Failure probability of a low-voltage SRAM cell with Gaussian mismatch and telegraph noise

Problem

The stability of a model SRAM cell is described by a single margin, measured in volts, and the cell loses its stored bit when this margin is negative. At supply voltage V the nominal cell has the margin

x = b(V − V₀),   (1)

with an assumed slope b = 0.3 and an assumed zero-margin supply V₀ = 300 mV. In an individual cell two statistically independent shifts are subtracted from x.

The first is the mismatch shift G. It is fixed in time, and across the cells it is Gaussian with mean zero and an assumed standard deviation s = 15 mV.

The second comes from random telegraph noise. Each cell contains one trap that switches between an empty and a filled state. The margin is x − G while the trap is empty and x − G − U while it is filled. The amplitude U is fixed for a given cell. Across the cells it has the exponential density (1/a) exp(−u/a) for u ≥ 0, with an assumed mean a = 5 mV.

Every trap is taken to be filled at some time in service, for long enough that a negative margin destroys the bit. A cell therefore counts as failing when its total shift G + U exceeds x. Neither s nor a depends on the supply, and the shifts of different cells are independent. The array has N = 2²⁰ = 1048576 cells and is operated at V = 500 mV.

(a) Derive the probability P(x) that the total shift exceeds x.

(b) Find P and the expected number of failing cells at the operating supply. Compare with the result for mismatch alone, and with that for a Gaussian having the mean and variance of G + U.

(c) Show that the tail of P becomes exponential, find where this happens, and bound the error of the exponential form.

(d) Find the mean mismatch and the mean trap amplitude of the cells that work with the trap empty and fail with it filled.

(e) Find the supply at which the array is free of failing cells with probability Y = 0.99. What yield results if the supply is chosen from either Gaussian description of part (b)?

(f) A test at a reduced supply flags every cell whose margin is negative while its trap is empty. Find the test supply at which a fraction η = 0.1 of the cells of part (d) escapes detection, and the number of cells flagged.

Solution

Conventions

A positive shift lowers the margin. The standard normal density and its distribution function are

φ(t) = exp(−t²/2)/√(2π),   Φ(t) = ∫ from −∞ to t of φ(t′) dt′ = (1/2) erfc(−t/√2),

so that 1 − Φ(t) = Φ(−t). The symbols y and u stand for values of G and U. The quantities x, y, u, s and a are voltages, and the ratios

z = x/s,   k = s/a

are pure numbers. One inequality is needed several times. For w > 0 the factor t/w exceeds 1 when t > w, and the integral of tφ(t) from w to ∞ is φ(w). Hence

Φ(−w) < φ(w)/w   for w > 0.   (2)

(a) The tail probability

Sort the cells by their mismatch y. A cell with y > x fails whatever its trap amplitude, because U ≥ 0. A cell with y ≤ x fails if U > x − y, and integrating the exponential density from x − y to ∞ gives the probability exp[−(x − y)/a] for this event. Since G and U are independent, these conditional probabilities are weighted with the Gaussian density (1/s)φ(y/s):

P(x) = ∫ from x to ∞ of (1/s)φ(y/s) dy + ∫ from −∞ to x of (1/s)φ(y/s) exp[−(x − y)/a] dy.   (3)

The first integral is Φ(−z). In the second, complete the square in the exponent:

−y²/(2s²) − (x − y)/a = −(y − s²/a)²/(2s²) + s²/(2a²) − x/a.

The last two terms do not contain y. With the definitions

x_c = s²/a,   A(x) = exp[s²/(2a²) − x/a] = exp(k²/2 − kz),   (4)

the integrand becomes

(1/s)φ(y/s) exp[−(x − y)/a] = A(x) (1/s)φ((y − x_c)/s).   (5)

The exponential weight has thus turned the mismatch density into a Gaussian of the same width s, centred at the voltage x_c and multiplied by the pure number A(x). Its integral up to y = x is A(x)Φ((x − x_c)/s), and (x − x_c)/s = z − k. The result is

P(x) = Φ(−x/s) + exp[s²/(2a²) − x/a] Φ(x/s − s/a).   (6)

The two terms count different cells. The first, P₀ = Φ(−z), counts the permanent failures, whose margin is negative even with the trap empty. The second, P₁ = AΦ(z − k), counts the intermittent failures, whose margin changes sign when the trap fills.

Setting y = x in (5) gives the identity

Aφ(z − k) = φ(z).   (7)

When (6) is differentiated, the derivatives of the two Φ functions contribute −φ(z)/s and Aφ(z − k)/s, which cancel by (7). What remains comes from dA/dx = −A/a, so the probability density of the total shift is

−dP/dx = (A/a)Φ(z − k) = P₁/a,   (8)

with the unit of an inverse voltage.

Two limits check (6). For a → 0 at fixed x and s, k grows without bound. Once k > z, (2) and (7) give P₁ < φ(z)/(k − z), which tends to zero and leaves the Gaussian tail Φ(−z). For s → 0 at fixed a and x > 0, the first term vanishes, Φ(z − k) tends to 1 and A tends to exp(−x/a), which is the tail of the trap amplitude alone.

(b) The array at the operating supply

From (1) and the data,

x = 0.3 × (500 mV − 300 mV) = 60 mV,

z = (60 mV)/(15 mV) = 4,   k = (15 mV)/(5 mV) = 3.

The exponent in (4) is 4.50 − 12 = −7.50, so A = 5.53 × 10⁻⁴. The remaining factor is Φ(z − k) = Φ(1) = 0.841. The two terms of (6) and their sum are

P₀ = 3.17 × 10⁻⁵,   P₁ = 4.65 × 10⁻⁴,   P = 4.97 × 10⁻⁴.

The expected number of failing cells is NP = 521. Of these, NP₀ = 33.2 are permanent failures and NP₁ = 488 are intermittent. Mismatch alone would give P₀, so the traps multiply the failure probability by 15.7.

The means and variances of independent shifts add. The exponential density has mean a and variance a², so the total shift has mean a and standard deviation

σ = √(s² + a²) = 15.8 mV.

The Gaussian with these two moments, called the matched Gaussian below, has the tail

Pₘ(x) = Φ(−(x − a)/σ).   (9)

At the operating point (x − a)/σ = 3.48 and Pₘ = 2.52 × 10⁻⁴, which corresponds to 264 failing cells. This is too low by a factor of 1.97. The traps supply 10 % of the variance of the shift, yet the intermittent failures make up 93.6 % of all failures.

(c) Where the tail becomes exponential

The function A(x) is a pure exponential in x with decay length a, and it bounds P from above. To see this, note that exp[−(x − y)/a] exceeds 1 for y > x. Inserting this factor into the first integral of (3) therefore increases it. The two integrals then join into the integral of (5) over all y, which equals A. A lower bound follows by dropping the positive term P₀ from (6). Together,

Φ(z − k) < P/A < 1.   (10)

Equivalently, the relative amount by which P falls short of the exponential obeys

0 < 1 − P/A < Φ(−(x − x_c)/s).   (11)

The right side tends to zero as x grows, so A is the asymptote of P. The approach is monotonic, because (8) gives

d(P/A)/dx = (P − P₁)/(aA) = P₀/(aA) > 0.   (12)

At x = x_c one has z = k, Φ(z − k) = 1/2 and A = exp(−k²/2). Applying (2) to P₀ then gives

1/2 < P/A < 1/2 + 1/(k√(2π))   at x = x_c.   (13)

By (12), the upper bound in (13) also holds for every smaller x. For the present k this bound is 0.633, and the ratio at x_c itself is 0.622. The tail has therefore not reached its asymptote below x_c, and by (11) it reaches it within a few s above x_c. The crossover is located at

x_c = (15 mV)²/(5 mV) = 45 mV,

and its width is set by s. At x_c + 2s = 75 mV the shortfall (11) is less than 2.28 %, and at x_c + 3s = 90 mV it is less than 0.135 %. Measured in standard deviations of the mismatch, the crossover lies at x_c/s = s/a. A smaller trap amplitude moves it farther out, but it exists for every a > 0.

The table follows from (4), (6) and (9).

z | x (mV) | mismatch alone, P₀ | matched Gaussian, Pₘ | full result, P | P/A
2 | 30 | 0.0228 | 0.0569 | 0.0582 | 0.26061
3 | 45 | 0.00135 | 0.00571 | 0.00690 | 0.62151
4 | 60 | 3.17 × 10⁻⁵ | 2.52 × 10⁻⁴ | 4.97 × 10⁻⁴ | 0.89861
5 | 75 | 2.87 × 10⁻⁷ | 4.77 × 10⁻⁶ | 2.72 × 10⁻⁵ | 0.98766
6 | 90 | 9.87 × 10⁻¹⁰ | 3.81 × 10⁻⁸ | 1.37 × 10⁻⁶ | 0.99937
7 | 105 | 1.28 × 10⁻¹² | 1.27 × 10⁻¹⁰ | 6.83 × 10⁻⁸ | 0.99999

The operating margin lies one s above x_c, inside the crossover. There A overestimates P by 11.3 %, while both Gaussian forms underestimate it. The ratio P/Pₘ is 1.02 at z = 2 and 538 at z = 7. Agreement with the matched Gaussian near the centre of the distribution thus does not carry over to the rare failures.

The failure probability P is plotted on a logarithmic scale against the margin x, together with A, Pₘ and P₀, for s = 15 mV and a = 5 mV. Below x_c = 45 mV it stays close to the matched Gaussian, and within a few s above x_c it joins the straight line A from below. Both Gaussian forms keep bending downward, so they underestimate P by a factor that grows with the margin.

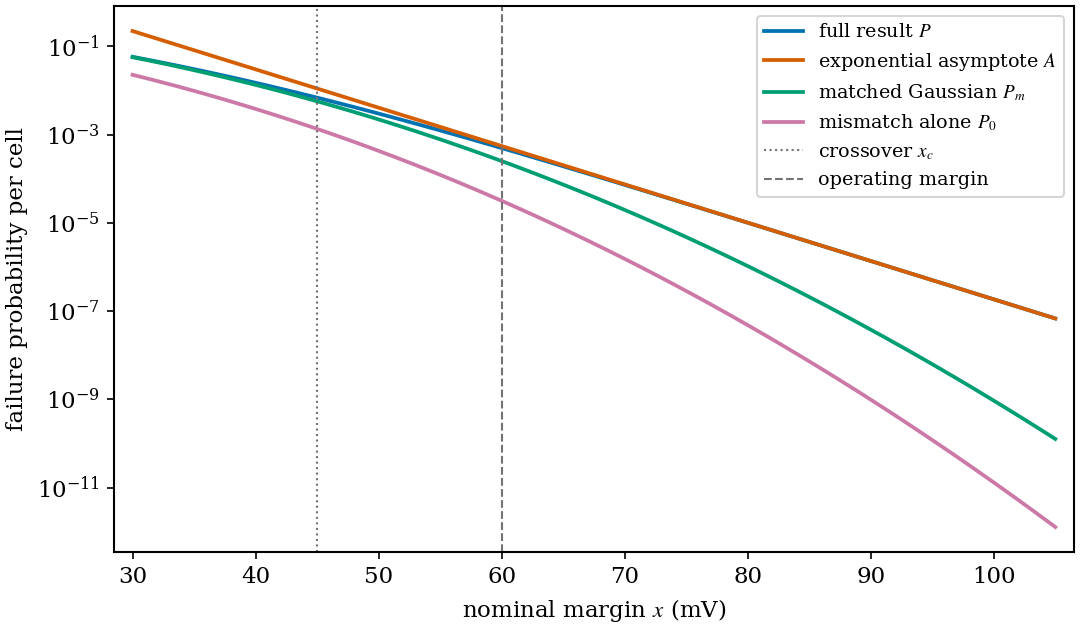

Equation (8) also gives the logarithmic slope of the tail:

−d(ln P)/dx = (1/a)(P₁/P) < 1/a.   (14)

The slope is the intermittent share of the failures divided by a. Lowering P by a factor of ten consequently takes more than a ln 10 = 11.5 mV of margin, or (a/b) ln 10 = 38.4 mV of supply, and the cost approaches these values in the exponential region.

(d) The cells that fail intermittently

The joint density of the two shifts is proportional to exp[−y²/(2s²) − u/a]. On the failure boundary y + u = x it is proportional to exp(−C), where

C(y) = y²/(2s²) + (x − y)/a,   y ≤ x.

The derivative dC/dy = y/s² − 1/a is negative for y < x_c and positive for y > x_c. If x < x_c, the minimum of C lies at the end point y = x, u = 0, and the most probable point of the boundary is a cell that fails by mismatch alone. If x > x_c, the minimum lies at y = x_c, u = x − x_c. The mismatch then stays at x_c, and each further increase of the margin is matched by a larger trap amplitude. The minimum value of C is x/a − s²/(2a²) = −ln A, which is linear in x and accounts for the exponential tail.

The mean values follow from (5). Dividing that expression by P₁ gives the density of the mismatch among the intermittent failures,

φ((y − x_c)/s)/[sΦ(z − k)]   for y ≤ x,   (15)

a Gaussian centred at x_c and cut off at x. Substitute y = x_c + st, and use the fact that the integral of tφ(t) from −∞ to w is −φ(w). The mean mismatch of these cells is

⟨G⟩ = x_c − sφ(z − k)/Φ(z − k).   (16)

For a given y, the amplitudes that cause failure are those with u > x − y. Their normalised density is (1/a) exp[−(u − x + y)/a], whose mean is x − y + a. Averaging over (15) gives

⟨U⟩ = x + a − ⟨G⟩.   (17)

With φ(z − k) = 0.242 and Φ(z − k) = 0.841,

⟨G⟩ = 45 mV − 15 mV × 0.288 = 40.7 mV,

⟨U⟩ = 60 mV + 5 mV − 40.7 mV = 24.3 mV.

On average an intermittent failure combines a mismatch of 2.71 standard deviations with a trap amplitude of 4.86 times the mean. As x increases, the second term of (16) tends to zero, so ⟨G⟩ approaches x_c and ⟨U⟩ approaches x + a − x_c.

(e) The supply for a given yield

The cells are independent, so the probability that none fails is

Y = (1 − P)^N.   (18)

The allowed failure probability per cell is therefore

P* = 1 − Y^(1/N) = 9.58 × 10⁻⁹.

Since P < A, a margin at which A = P* is sufficient. Taking the logarithm of (4) gives this margin as

x* = s²/(2a) + a ln(1/P*).   (19)

Numerically,

x* = 22.5 mV + 5 mV × 18.46 = 114.8 mV.

This lies 4.65 standard deviations s above x_c, where (11) limits the shortfall of P below P* to a fraction 1.6 × 10⁻⁶. Solving P(x) = P* numerically with the full expression (6) gives 114.8 mV, which differs from x* by less than 1 μV. By (1) the required supply is

V* = V₀ + x*/b = 300 mV + (114.8 mV)/0.3 = 683 mV.

In (19) the mismatch contributes the fixed offset s²/(2a), and the dependence on array size and yield is carried by a. Doubling N at fixed Y halves P* to first order in P*. It therefore adds a ln 2 = 3.47 mV to the margin and 11.6 mV to the supply.

For the two Gaussian descriptions, define z* by Φ(−z*) = P*, which gives z* = 5.62. Mismatch alone then calls for the margin sz*, and the matched Gaussian (9) calls for a + σz*. The supplies in the next table follow from (1). The expected numbers of failing cells and the yields are those of the model cell, found by inserting each margin into (6) and (18).

Design rule | margin (mV) | supply (mV) | NP | yield
mismatch alone | 84.3 | 581 | 4.49 | 0.0112
matched Gaussian | 93.8 | 613 | 0.666 | 0.514
equation (19) | 114.8 | 683 | 0.0101 | 0.990

Both Gaussian rules miss the target yield. The supply from mismatch alone is too low by 102 mV, and that from the matched Gaussian is too low by 69.9 mV.

(f) Screening with the traps empty

Let the test supply Vₜ ≤ V give the nominal margin xₜ = b(Vₜ − V₀). With the traps empty, the test flags the cells with G > xₜ, which are a fraction Φ(−xₜ/s) of the array. Because xₜ ≤ x, these include all permanent failures.

A cell escapes if it passes the test, G ≤ xₜ, and fails in service, G + U > x. The probability of this is the second integral of (3) with its upper limit lowered to xₜ. By (5),

P_esc = A(x) Φ((xₜ − x_c)/s).   (20)

Dividing by P₁ gives the fraction of the intermittent failures that escapes:

η = Φ((xₜ − x_c)/s)/Φ(z − k).   (21)

A test at the operating supply has xₜ = x and η = 1, so it finds none of them. A test with xₜ = x_c, at Vₜ = 450 mV, flags NΦ(−k) = 1415 cells on average and still lets the fraction η = 0.594 escape.

For η = 0.1, equation (21) requires

Φ((xₜ − x_c)/s) = 0.1 × 0.841 = 0.0841,

whose solution is (xₜ − x_c)/s = −1.38. Hence

xₜ = 45 mV − 1.38 × 15 mV = 24.3 mV,

Vₜ = 300 mV + (24.3 mV)/0.3 = 381 mV.

The flagged fraction is Φ(−1.62) = 5.24 %, or 5.49 × 10⁴ cells on average. Among them, N[P₀ + (1 − η)P₁] = 472 would have failed in service, so the test flags 116 cells for each failing cell that it finds. An expected NηP₁ = 48.8 failing cells remain undetected.

The cost follows from (15). The test selects on mismatch, and the mismatch of the intermittent failures is spread over a width of order s around x_c. To catch most of them the threshold xₜ has to lie below x_c, and it then flags more than the fraction Φ(−s/a) of all cells. For large x the denominator of (21) tends to 1, so the test supply needed for a given η becomes independent of the operating supply.

Range of validity

Equation (6) and the bounds (10) to (13) hold for all s > 0 and a > 0, under the premises that the two shifts add and are independent, that the mismatch is Gaussian, and that each cell has one trap with an exponentially distributed amplitude that lowers a single margin. Reading P as a failure probability requires that every trap be filled at some time in service. The supplies rest in addition on the linear law (1) with constant s and a, the yields on the independence of the cells, and the screening results on traps that stay empty during the test. All numerical results are those of the model cell with the assumed b, V₀, s and a.